Subject: Dopant-number noise of cluster implantation

Dear colleague,

If boron reaches your wafer in clusters of n atoms, the number N of boron atoms that end up in a small device region obeys

Var N / E[N] = 1 + (n − 1) P.

Here P is the chance that a partner atom from the same cluster lies in the region, given that a tagged atom lies there. Below I derive this from four premises, work out P for a rectangular region, and put in numbers for B₁₀Hₓ⁺ and a 50 nm extension.

PREMISES AND NOTATION

(a) Clusters strike the surface as a Poisson process with areal density Φ(r), in clusters per unit area, where r is the impact point. Thus the number M of impacts in a finite area S is Poisson distributed with mean μ = ∫_S Φ(r) d²r. Given M, the impact points are independent, each with probability density Φ(r)/μ.

(b) Every cluster carries the same number n ≥ 2 of dopant atoms.

(c) Given the impact points, different clusters deposit their atoms independently, by a law that depends on the cluster's own impact point alone. Atoms of one cluster may be correlated with each other in any way.

(d) The region V is fixed in advance, and N counts the implanted dopant atoms in V at the end of the implant. Its mean is finite and positive.

E[·] denotes an expectation and Var a variance. I write F for the ratio Var N / E[N].

STEP 1: FROM CLUSTERS TO THE COUNT

Consider first the clusters that strike a finite area S. Let K be the number of atoms that one such cluster leaves in V, its impact point being drawn from Φ(r)/μ. The count is then

N = K₁ + K₂ + … + K_M,

with independent terms that all have the distribution of K. For fixed M, means and variances add:

E[N | M] = M E[K],   Var(N | M) = M Var K.

Averaging the first relation over M gives E[N] = μ E[K]. The law of total variance gives

Var N = E[Var(N | M)] + Var(E[N | M])
      = μ Var K + (E[K])² Var M.

A Poisson variable has Var M = μ, so

Var N = μ (Var K + (E[K])²) = μ E[K²].

Written as integrals over the impact point, the two results are

E[N] = ∫ Φ(r) E[K | r] d²r,
Var N = ∫ Φ(r) E[K² | r] d²r.   (1)

These also hold when S grows to cover an unbounded exposed plane. The count from S then rises monotonically to N, so its first and second moments converge to those of N. Both integrals rise to finite limits, because K ≤ n implies K² ≤ nK and E[N] is finite by premise (d).

STEP 2: FROM THE COUNT TO PAIRS

Number the atoms of a cluster j = 1, …, n. Let χⱼ = 1 if atom j lies in V, and χⱼ = 0 otherwise. Then K = Σⱼ χⱼ. Since χⱼ² = χⱼ, squaring the sum gives

K² = K + Σ_{j≠k} χⱼ χₖ,   (2)

where the last sum runs over ordered pairs. Define

A₁ = ∫ Φ(r) Σⱼ E[χⱼ | r] d²r,
A₂ = ∫ Φ(r) Σ_{j≠k} E[χⱼ χₖ | r] d²r.

A₁ is the expected number of atoms in V, and A₂ is the expected number of ordered same-cluster pairs with both members in V. Equations (1) and (2) give E[N] = A₁ and Var N = A₁ + A₂, hence

F = 1 + A₂/A₁.

Now tag each atom in V in turn and look at its n − 1 partners. The expected number of such tagged-atom-and-partner pairs is (n − 1)A₁. In A₂ of them, on average, the partner is in V too. The conditional chance is therefore

P = A₂ / [(n − 1) A₁],   (3)

and substitution gives the result:

F = 1 + (n − 1) P.   (4)

No independence within a cluster was used. Since 0 ≤ P ≤ 1, the ratio lies between 1 and n.

The condition in P refers to a tagged atom, not to the event "at least one atom of the cluster is in V". Take two independent atoms from a fixed impact point, each in V with probability p. Tagging one gives P = p. Conditioning on at least one gives p²/[1 − (1 − p)²] = p/(2 − p), which differs from p for 0 < p < 1. Equation (4) needs the first of these.

STEP 3: P FOR A RECTANGULAR REGION

Let V have a rectangular footprint with sides L and W, and a fixed depth window. I now add three model premises.

(e) Φ is uniform over the whole surface plane, so the surroundings of the footprint receive the same beam. A mask edge is not part of this model.

(f) The stopping points of the n atoms, measured from their common impact point, are independent and identically distributed. Each lateral coordinate is Gaussian with standard deviation s.

(g) Each atom ends in the depth window with probability q > 0. The depth and the two lateral coordinates of an atom are independent. An atom that leaves the solid counts as outside.

Look at the x direction. Let a cluster strike at x, and let two of its atoms be displaced by X₁ and X₂. The first lies within the side L if 0 < x + X₁ < L, which holds for impact positions x filling an interval of length L. The second condition selects an equally long interval, shifted by |X₁ − X₂|. The two intervals overlap over a length L − |X₁ − X₂| if this is positive, and over zero length otherwise. Integrating over x and dividing by the length L for one tagged atom gives

p(L) = E[ max(0, 1 − |X₁ − X₂|/L) ].

The y direction gives p(W) in the same way. For depth, both atoms are in the window with probability q² and the tagged atom with probability q, which leaves a factor q. The uniform density Φ cancels in (3), so

P = q p(L) p(W).   (5)

It remains to evaluate p(L). The difference u = X₁ − X₂ of two independent Gaussian variables with equal means and variances s² is Gaussian with mean zero and variance 2s². Its density is

g(u) = exp(−u²/4s²) / (2s√π).

Because g is even,

p(L) = 2 ∫₀ᴸ (1 − u/L) g(u) du.

The first part of this integral is

2 ∫₀ᴸ g(u) du = erf(L/2s).

The second part is

(2/L) ∫₀ᴸ u g(u) du = [1/(L s √π)] ∫₀ᴸ u exp(−u²/4s²) du
                    = [2s/(L√π)] [1 − exp(−L²/4s²)].

Subtracting the second from the first,

p(L) = erf(L/2s) − [2s/(L√π)] [1 − exp(−L²/4s²)].   (6)

STEP 4: LARGE AND SMALL REGIONS

For L/s → ∞ the error function tends to 1 and the second term of (6) tends to 0, so p(L) → 1. If both sides grow in this way at a fixed depth window,

F → 1 + (n − 1) q.

The limit is n if q = 1, that is, if the window catches every atom. A wide but shallow region with q < 1 stays below n however large its footprint.

For L/s → 0, put y = L/2s. Then erf(y) = 2y/√π + O(y³) and [1 − exp(−y²)]/(y√π) = y/√π + O(y³). Hence p(L) = L/(2s√π) to leading order. It vanishes with L, and F → 1: in a region much narrower than the lateral spread, a tagged atom has a vanishing chance of meeting a partner.

NUMERICAL ILLUSTRATION: B₁₀Hₓ⁺ IN A 50 nm EXTENSION

Each ion brings n = 10 boron atoms. The hydrogen atoms are not included in n, because N counts boron alone. Take a footprint with L = 50 nm and W = 50 nm, and a boron dose D = nΦ of 10¹⁴ atoms per cm². For the stopping points I use an assumed lateral standard deviation s = 3 nm and an assumed depth probability q = 0.9. The results below therefore belong to this model extension.

Equation (6) gives p(L) = 0.932 and p(W) = 0.932. From (5) and (4),

P = 0.782,
F = 1 + (n − 1)P = 8.04.

In the uniform beam, one atom contributes an integrated capture area qLW. The mean count is thus E[N] = nΦqLW = DqLW = 2250 boron atoms. The standard deviation is

√(F E[N]) = 135 atoms, or 5.98 percent of the mean.

For comparison, let single boron atoms arrive as a Poisson process with the same D and q. Equation (1) with K equal to 0 or 1 gives Var N = E[N], so the standard deviation is 47.4 atoms, or 2.11 percent of the mean. Cluster arrival multiplies the standard deviation by √F = 2.84 at an unchanged mean.

You can also read this as a loss of independent events. The relative variance is F/E[N], the same as for a Poisson count with mean E[N]/F = 280. Since F does not depend on D in this model, the cluster implant would need F times the dose to reach the relative noise of the single-atom implant in the same region.

Cluster arrival is compared with single-atom arrival, for which F = 1, in the plot of F against the side L of a square footprint (W = L), with n = 10, s = 3 nm and q = 0.9 held fixed. The two nearly agree while L is far below s, but F climbs steeply once L is a few times s. It reaches 8.04 at L = 50 nm and levels off towards 1 + (n − 1)q = 9.1.

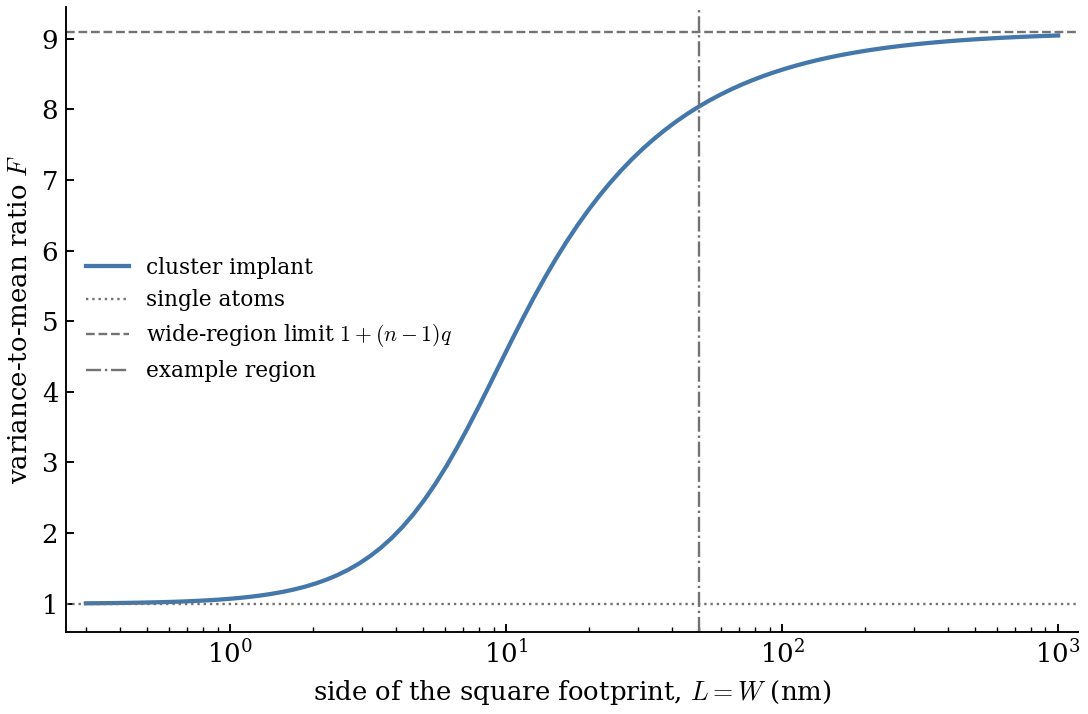

